# Bounds on the activity series, tested on a ring of hard rods

## Problem

Molecules adsorbed in a closed groove of a surface are modelled as hard rods on a ring. The rods have the assumed length $\sigma=$ 0.5 nm and the ring has the circumference $L=$ 2.8 nm. Two rods interact through $v=\infty$ for centre distances below $\sigma$ and $v=0$ otherwise.

**Conventions.** $\beta=1/(k_BT)$, $z$ is the activity (for an ideal gas it equals the number density), $\Xi$ is the grand partition function, and $V$ is the volume, here the length $L$. The Mayer function, its integral and the cluster coefficients are

$$f=e^{-\beta v}-1,\qquad C=\int |f(\mathbf r)|\,d\mathbf r,\qquad \ln\Xi=V\sum_{l\ge1}b_l z^l,\qquad b_1=1 .$$

$R_z$ is the radius of convergence of $\sum_l b_lz^l$ with the coefficients of the infinite system.

1. For $v\ge0$ of finite range, prove that the $b_l$ alternate in sign and that
$$\frac{C^{l-1}}{l}\le|b_l|\le\frac{l^{l-2}C^{l-1}}{l!},\qquad \frac1{eC}\le R_z\le\frac1C .$$
2. Find all $b_l$ of the rods from the ring and compare them with these bounds.
3. Find $R_z$ of the rods and compare.
4. Show that the few-rod ring itself obeys the bounds on the radius.
5. Add an attraction on a lattice. Compare the radius with the Penrose–Ruelle bound $R_z\ge 1/(Ce^{2\beta B+1})$, where $B$ is a stability constant.

## Solution

### 1. The general bounds

**Periodic box.** Take a periodic box whose side exceeds twice the range $r_0$ of $v$. Then $\int|f|$ over the box equals $C$. A connected cluster of $l$ particles can close around the box only if $l r_0$ reaches the side. For a side larger than $l r_0$, the coefficient $b_l$ of the box is therefore that of the infinite system. It suffices to prove the bounds for every such box.

**An identity for the density.** Let the activity depend on position, $z(\mathbf y)$, and write $g=|f|=-f$. Since $v\ge0$, we have $0\le g\le1$. A particle held at $\mathbf x$ multiplies the activity of the others at $\mathbf y$ by $e^{-\beta v}=1-g_{\mathbf x}(\mathbf y)$, with $g_{\mathbf x}(\mathbf y)=g(\mathbf x-\mathbf y)$. Hence

$$\psi(\mathbf x;[z])\equiv\frac{\delta\ln\Xi}{\delta z(\mathbf x)}=\frac{\Xi[z(1-g_{\mathbf x})]}{\Xi[z]} .$$

Switch the factor on gradually, through $z(1-sg_{\mathbf x})$ with $0\le s\le1$, and integrate the derivative of $\ln\Xi$ over $s$:

$$\ln\psi(\mathbf x;[z])=-\int_0^1\!ds\int\! d\mathbf y\;g_{\mathbf x}(\mathbf y)\,z(\mathbf y)\,\psi(\mathbf y;[z(1-sg_{\mathbf x})]).$$

**Alternating signs.** Put $z=-t$ with $t(\mathbf y)\ge0$. The minus sign disappears:

$$\ln\psi(\mathbf x)=\int_0^1\!ds\int\! d\mathbf y\;g_{\mathbf x}(\mathbf y)\,t(\mathbf y)\,\psi(\mathbf y;[t(1-sg_{\mathbf x})]),$$

where the bracket now lists the field $t$. Expand in powers of $t$, starting from $\psi=1$ at order zero. The explicit factor $t$ means that order $n$ on the left needs orders up to $n-1$ of $\psi$ on the right. All factors are non-negative, and the exponential of a series with non-negative terms has non-negative terms. By induction each order of $\psi$ is an integral over products of $t$ with a non-negative kernel.

For uniform $t$, write $\psi=\sum_{n\ge0}a_nt^n$ with $a_n\ge0$. Differentiating $\ln\Xi=V\sum b_lz^l$ gives $\psi=\sum_l l\,b_lz^{l-1}$, and therefore

$$(-1)^{l-1}\,l\,b_l=a_{l-1}\ge0 .$$

**Two comparison series.** Since $0\le g\le1$, the field on the right obeys

$$t(1-s)\le t(1-sg_{\mathbf x})\le t .$$

The kernels are non-negative, so replacing the field by a larger one raises every order, and replacing it by a smaller one lowers every order.

*Upper side.* With the field $t$, the coefficients of $\psi$ are at most those of the solution of

$$U=e^{CtU}.$$

With $w=CtU$ this reads $w=Ct\,e^{w}$ and $U=e^w$. Lagrange inversion gives

$$[t^n]\,U=\frac{C^n}{n}[w^{n-1}]\,e^{w}e^{nw}=\frac{(n+1)^{n-1}C^n}{n!}\qquad(n\ge1).$$

*Lower side.* With the field $t(1-s)$, order $n$ acquires the factor $\int_0^1(1-s)^n ds=1/(n+1)$. This is the factor produced by integrating $t^n$ from $0$ to $t$. The coefficients of $\psi$ are thus at least those of the solution of

$$D(t)=\exp\Big(C\int_0^tD(u)\,du\Big)\;\Rightarrow\;D'=CD^2,\quad D(0)=1\;\Rightarrow\;D=\frac1{1-Ct}.$$

With $n=l-1$, the two results together read

$$C^{l-1}\le l\,|b_l|\le\frac{l^{l-2}C^{l-1}}{(l-1)!},$$

which is the stated pair of bounds after division by $l$.

**Radius.** The lower series $\sum C^{l-1}t^l/l$ has radius $1/C$, so $R_z\le1/C$. For the upper series, the ratio of successive coefficients is

$$C\Big(1+\frac1l\Big)^{l-2}\longrightarrow eC ,$$

so $R_z\ge1/(eC)$. This completes part 1.

### 2. The rods on the ring

**Partition function.** Place the first of $N$ rods anywhere on the ring, which gives the factor $L$. The others follow in one of $(N-1)!$ orders. The $N$ gaps between neighbours are non-negative and add up to $L-N\sigma$, which gives the volume $(L-N\sigma)^{N-1}/(N-1)!$. With the factor $1/N!$ for identical rods,

$$\Xi=1+\sum_{1\le N<L/\sigma}\frac{L(L-N\sigma)^{N-1}}{N!}\,z^N .$$

For the given lengths the ring holds at most five rods, and $\Xi$ is a polynomial of degree five.

**Its logarithm.** Define $s(z)$ near $z=0$ by

$$s\,e^{\sigma s}=z,\qquad s(0)=0 .$$

Lagrange inversion of $s=z\,e^{-\sigma s}$ gives, for $N\ge1$,

$$[z^N]\,e^{Ls}=\frac1N[s^{N-1}]\,L\,e^{Ls}e^{-N\sigma s}=\frac{L(L-N\sigma)^{N-1}}{N!}.$$

These are the coefficients of $\Xi$ at every order $N<L/\sigma$. So $\ln\Xi$ agrees with $L\,s(z)$ at all these orders, and $b_l=[z^l]\,s(z)$ when $l\sigma<L$. A second use of Lagrange inversion yields

$$b_l=\frac1l[s^{l-1}]\,e^{-l\sigma s}=(-1)^{l-1}\frac{l^{\,l-1}\sigma^{l-1}}{l!}.$$

The ring can be chosen larger than $l\sigma$ for any $l$, so the formula holds for every $l$ of the infinite line.

**Direct check at $l=3$.** The Mayer definition is

$$b_3=\frac16\iint\left(f_{12}f_{13}+f_{12}f_{23}+f_{13}f_{23}+f_{12}f_{13}f_{23}\right).$$

Each of the three chains gives $(2\sigma)^2$. The triangle gives $-2\int_0^\sigma(2\sigma-x)\,dx=-3\sigma^2$. The sum is $b_3=\frac16(12-3)\sigma^2=\frac32\sigma^2$, in agreement with the formula.

**Comparison.** For the rods $f=-1$ on an interval of length $2\sigma$, so

$$C=2\sigma .$$

The second column below is obtained by expanding $\ln\Xi$ of the five-rod polynomial. All entries are in units of $\sigma^{l-1}$.

| $l$ | $b_l$ from the ring | lower bound on $\lvert b_l\rvert$ | upper bound on $\lvert b_l\rvert$ |
|---|---|---|---|
| 1 | 1.000 | 1.000 | 1.000 |
| 2 | −1.000 | 1.000 | 1.000 |
| 3 | 1.500 | 1.333 | 2.000 |
| 4 | −2.667 | 2.000 | 5.333 |
| 5 | 5.208 | 3.200 | 16.67 |

The signs alternate. In closed form, the ratios to the two bounds are

$$\frac{|b_l|}{\text{upper bound}}=\frac{l}{2^{l-1}}\le1,\qquad \frac{|b_l|}{\text{lower bound}}=\frac{l^l}{2^{l-1}\,l!}\ge1 .$$

Both equal 1 at $l=1$ and $l=2$. From $l$ to $l+1$ the first ratio is multiplied by $(l+1)/(2l)\le1$, and the second by $\frac12(1+1/l)^l\ge1$. This proves both inequalities for all $l$.

The rods' coefficients $|b_l|$ are compared with their lower and upper bounds from $l=2$ on, in units of $\sigma^{l-1}$ and on a logarithmic scale; the points come from the ring with $L/\sigma=$ 5.60, and the curves join the integer orders through $l!=\Gamma(l+1)$. All three coincide at $l=2$, and beyond it the rods stay between the bounds while their ratios to both move steadily away from 1.

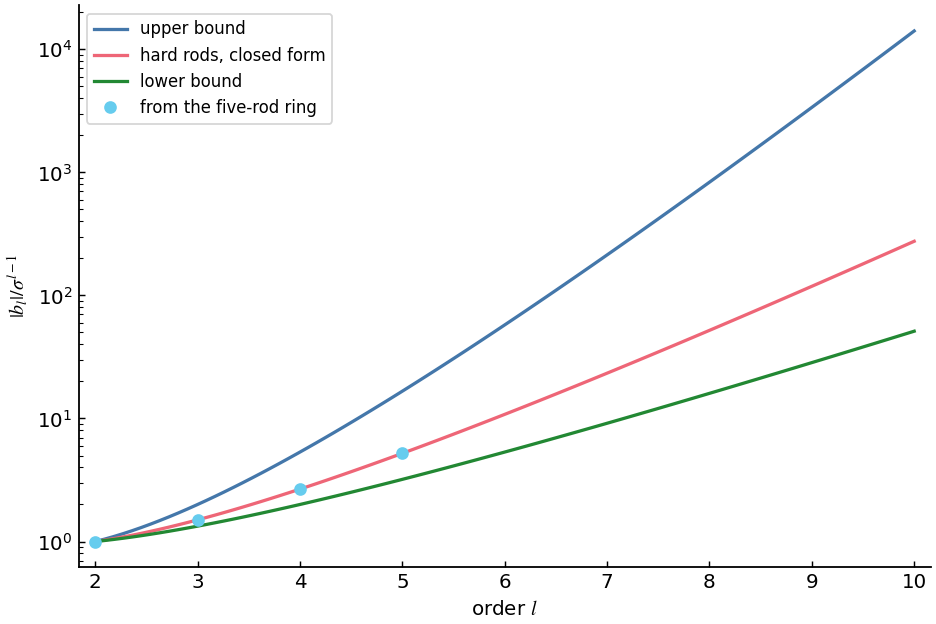

### 3. Radius of convergence of the rods

The ratio of successive coefficients is

$$\left|\frac{b_{l+1}}{b_l}\right|=\sigma\Big(1+\frac1l\Big)^{l-1}\longrightarrow e\sigma,
\qquad\text{so}\qquad R_z=\frac1{e\sigma}.$$

The singularity responsible can be located. From $z=s\,e^{\sigma s}$,

$$\frac{dz}{ds}=(1+\sigma s)\,e^{\sigma s},$$

which vanishes at $s=-1/\sigma$, that is, at $z=-1/(e\sigma)$. The second derivative there is $\sigma/e\ne0$, so $s(z)$ has a square-root branch point on the negative axis. For $z>0$ the function $s\,e^{\sigma s}$ rises strictly with $s>0$, and $s(z)$ continues analytically along the whole positive axis. The finite radius therefore does not mark a singularity at positive activity.

With $C=2\sigma$ the general statement becomes

$$\frac1{2e\sigma}\le\frac1{e\sigma}\le\frac1{2\sigma}.$$

| quantity | value in nm$^{-1}$ |
|---|---|
| lower bound $1/(eC)$ | 0.368 |
| hard rods, $R_z=1/(e\sigma)$ | 0.736 |
| upper bound $1/C$ | 1 |

The radius of the rods is twice the lower bound and $2/e=$ 0.736 times the upper bound. Both factors are independent of $\sigma$.

### 4. The few-rod ring obeys the same bounds

The proof in part 1 holds for all coefficients of a periodic box whose side exceeds twice the range. The ring satisfies $L>2\sigma$. So the radius $R_L$ of the series of $\ln\Xi$ for this finite ring must also lie between $1/(eC)$ and $1/C$.

Here $\Xi$ is a polynomial, and $\ln\Xi$ is singular at its zeros. By the alternating signs, $-\ln\Xi(-t)$ has non-negative coefficients. Pringsheim's theorem then places a singularity at $t=R_L$, so $-R_L$ is the negative zero of $\Xi$ nearest to the origin.

With $y=\sigma z$ and $\lambda=L/\sigma=$ 5.60,

$$\Xi=1+\sum_{N=1}^{5}\frac{\lambda(\lambda-N)^{N-1}}{N!}\,y^N .$$

A root lies at $y_0=$ −0.3827. At $y_0$ the first five derivatives of $\Xi$ are positive. The Taylor expansion about $y_0$ then shows $\Xi>0$ for every $y>y_0$, so $y_0$ is the negative zero nearest to the origin. Therefore

$$\sigma R_L=|y_0|,\qquad \frac1{2e}<|y_0|<\frac12 ,$$

with the numerical values 0.1839, 0.3827 and 0.5000 from left to right. The infinite line has $\sigma R_z=1/e=$ 0.3679, which is smaller than the value of this ring.

### 5. Attraction and the Penrose–Ruelle bound

**Theorem.** Let the potential energy satisfy $U_N\ge-BN$ for every number $N$ and every configuration, with $B\ge0$, and let $C<\infty$. The Penrose–Ruelle theorem then states

$$R_z\ge\frac1{C\,e^{2\beta B+1}} .$$

For the rods $U_N\ge0$, so $B=0$ is allowed, and the bound reduces to $1/(eC)$ of part 1.

**Lattice model.** Let each molecule occupy one site of a ring of $M$ sites. Double occupancy is forbidden, and neighbouring molecules have the energy $-\varepsilon$ with the assumed value $\varepsilon=$ 50 meV. The temperature is 600 K. Integrals over positions become sums over sites, $V$ becomes $M$, and $z$ is dimensionless. With $a=e^{\beta\varepsilon}=$ 2.63,

$$f(0)=-1,\quad f(\pm1)=a-1,\qquad C=1+2(a-1)=2a-1 .$$

Each molecule has at most two neighbours and each bond is shared by two molecules. So $U_N\ge-N\varepsilon$, and $B=\varepsilon$ is a stability constant.

**Solution.** The transfer matrix between neighbouring sites (empty, occupied) is

$$\mathsf T=\begin{pmatrix}1&\sqrt z\\ \sqrt z&az\end{pmatrix},\qquad
\lambda_\pm=\frac{1+az\pm\sqrt{\Delta}}2,\qquad \Delta=1+(4-2a)z+a^2z^2 .$$

Then $\Xi=\lambda_+^M+\lambda_-^M$. Near $z=0$, $\lambda_+\to1$ and $\lambda_-$ is of order $z$. The second term starts at order $z^M$, and for $l<M$ the coefficients $b_l$ are those of $\ln\lambda_+$.

The discriminant vanishes at

$$z_\pm=\frac{a-2\pm2i\sqrt{a-1}}{a^2},\qquad |z_\pm|=\frac{\sqrt{(a-2)^2+4(a-1)}}{a^2}=\frac1a .$$

For $|z|<1/a$ the root $\sqrt\Delta$ is analytic. There $\lambda_+\ne0$, because $\lambda_+\lambda_-=(a-1)z$ vanishes at $z=0$ alone, where $\lambda_+=1$. At $z_\pm$ the two eigenvalues meet at a non-zero value in a square-root branch point. Hence

$$R_z=\frac1a=e^{-\beta\varepsilon}.$$

**Comparison.** The bound is $1/[e\,a^2(2a-1)]$. The ratio of $R_z$ to it is $e\,a(2a-1)$, which exceeds 1 for every $a>1$.

| quantity | value |
|---|---|
| Penrose–Ruelle bound $1/(Ce^{2\beta B+1})$ | 0.0125 |
| lattice model, $R_z=1/a$ | 0.380 |
| $1/C$ | 0.235 |

Here $R_z>1/C$, because $2a-1>a$ for $a>1$. The second coefficient is

$$b_2=\frac12\sum_jf(j)=a-\frac32,$$

with the value 1.13. It is positive, so the signs do not alternate. The premise $v\ge0$ is thus needed for both the alternation and the upper bound $R_z\le1/C$, while the Penrose–Ruelle lower bound holds with the attraction included.

## Result

For hard rods,

$$b_l=(-1)^{l-1}\frac{(l\sigma)^{l-1}}{l!},\qquad C=2\sigma,\qquad
\frac1{eC}=\frac1{2e\sigma}<R_z=\frac1{e\sigma}<\frac1{2\sigma}=\frac1C .$$